**How does the scatter of the etch rate respond to correlation and to pressure control?**

Dear colleague,

Suppose the SiO₂ etch rate follows $y=C\,W^{a}p^{b}$ in RF power $W$ and pressure $p$. If the correlation between the two inputs vanishes or reverses, or if the pressure is held more tightly, does the relative scatter of $y$ rise or fall?

**The rule.** Take the general form $y=C\prod_i x_i^{a_i}$ with fixed $C$ and $a_i$. Write $x_i=x_{i0}(1+\delta_i)$, where $\delta_i$ has zero mean, standard deviation $r_i$ and correlations $\rho_{ij}$. For small $\delta_i$,

$$\frac{y}{y_0}=\prod_i(1+\delta_i)^{a_i}=1+\sum_i a_i\delta_i+\text{second-order terms}.$$

Keep the first order, square the deviation and average. With $\langle\delta_i\delta_j\rangle=\rho_{ij}r_ir_j$ for $i\ne j$,

$$\left(\frac{s_y}{y_0}\right)^2=\sum_i a_i^2r_i^2+2\sum_{i<j}a_ia_j\rho_{ij}r_ir_j .$$

The exponents keep their signs. For our two inputs, with $s=s_y/y_0$,

$$s^2=a^2r_W^2+b^2r_p^2+2ab\rho\,r_Wr_p .$$

**The starting point.** I use a model with assumed values throughout: $a=$ 0.8, $b=$ −0.5, $r_W=$ 2 %, $r_p=$ 3 % and $\rho=$ 0.6. I change one quantity at a time and hold the others fixed.

**Reasoning first: correlation.** Since $ab<0$, a positive $\rho$ makes the cross term negative: the contributions of power and pressure partly cancel. Setting $\rho=0$ removes this cancellation, so $s$ rises. Reversing $\rho$ turns the cross term positive, so $s$ rises further. The two steps in $\rho$ are equal, and so are the two steps in $s^2$. The second step in $s$ itself is smaller, because it starts from a larger $s$.

**Reasoning first: pressure.** Completing the square gives

$$s^2=b^2(r_p-r_*)^2+a^2r_W^2(1-\rho^2),\qquad r_*=-\frac{a\rho\,r_W}{b}.$$

Here $r_*=$ 1.92 %. What counts is the distance of $r_p$ from $r_*$. Tightening $r_p$ to an assumed value of 2 % brings it closer, so $s$ falls. Tightening it to an assumed value of 0.5 % carries it past $r_*$ and leaves it farther away than at the start, so $s$ rises: too little pressure scatter remains to offset the power scatter.

**Now the calculation.** The last column is the change from the starting point, in percentage points.

| Case | $r_p$ (%) | $\rho$ | $s$ (%) | Change |
|---|---:|---:|---:|---:|
| Start | 3 | 0.6 | 1.39 | 0 |
| Correlation removed | 3 | 0 | 2.19 | +0.804 |
| Correlation reversed | 3 | −0.6 | 2.77 | +1.38 |
| Pressure tightened | 2 | 0.6 | 1.28 | −0.109 |
| Pressure tightened further | 0.5 | 0.6 | 1.46 | +0.0745 |

All four signs agree with the reasoning. In this model, tighter pressure control at fixed correlation and fixed power scatter lowers the etch-rate scatter down to $r_p=r_*$. Below that value, further tightening raises $s$.

Compared with zero or reversed correlation, the positive correlation $\rho=$ 0.6 gives a lower etch-rate scatter $s$ at every nonzero $r_p$ in the figure, which is drawn for fixed $a=$ 0.8, $b=$ −0.5 and $r_W=$ 2 %. Only its curve has a dip, with the minimum at $r_*=$ 1.92 %. For $\rho=0$ and $\rho=$ −0.6, tighter pressure control lowers $s$ all the way to $r_p=0$, where the three curves meet.

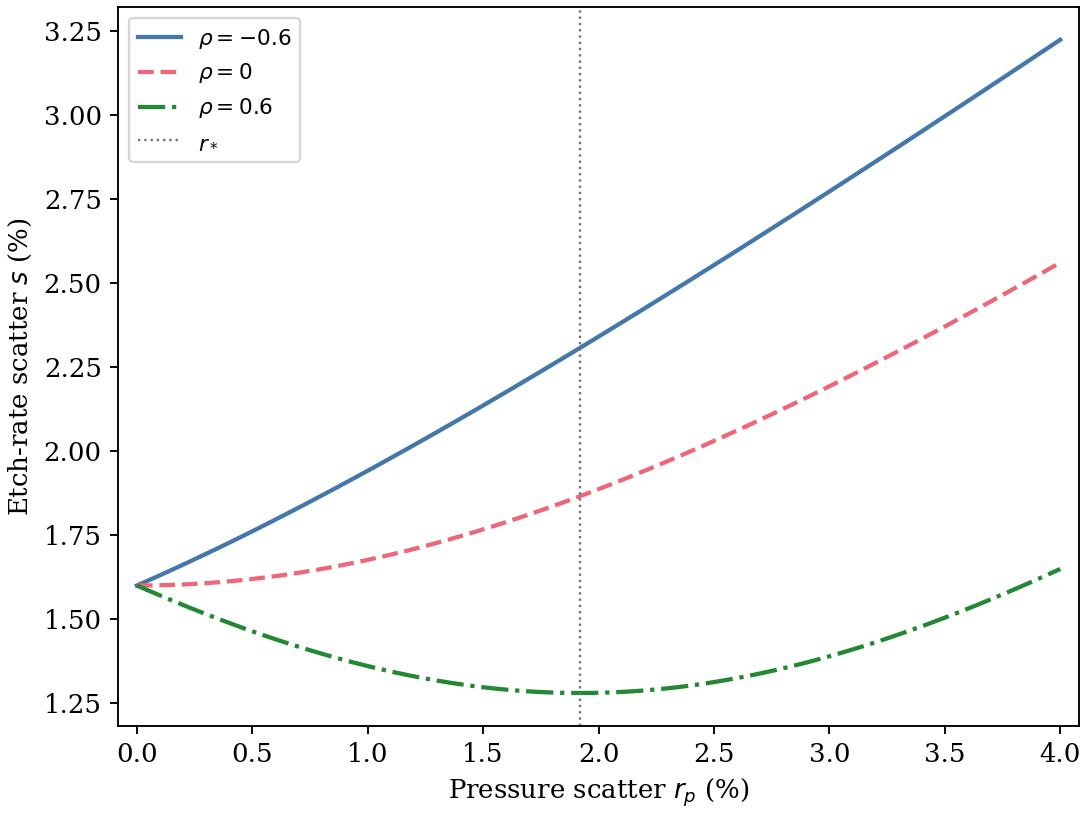

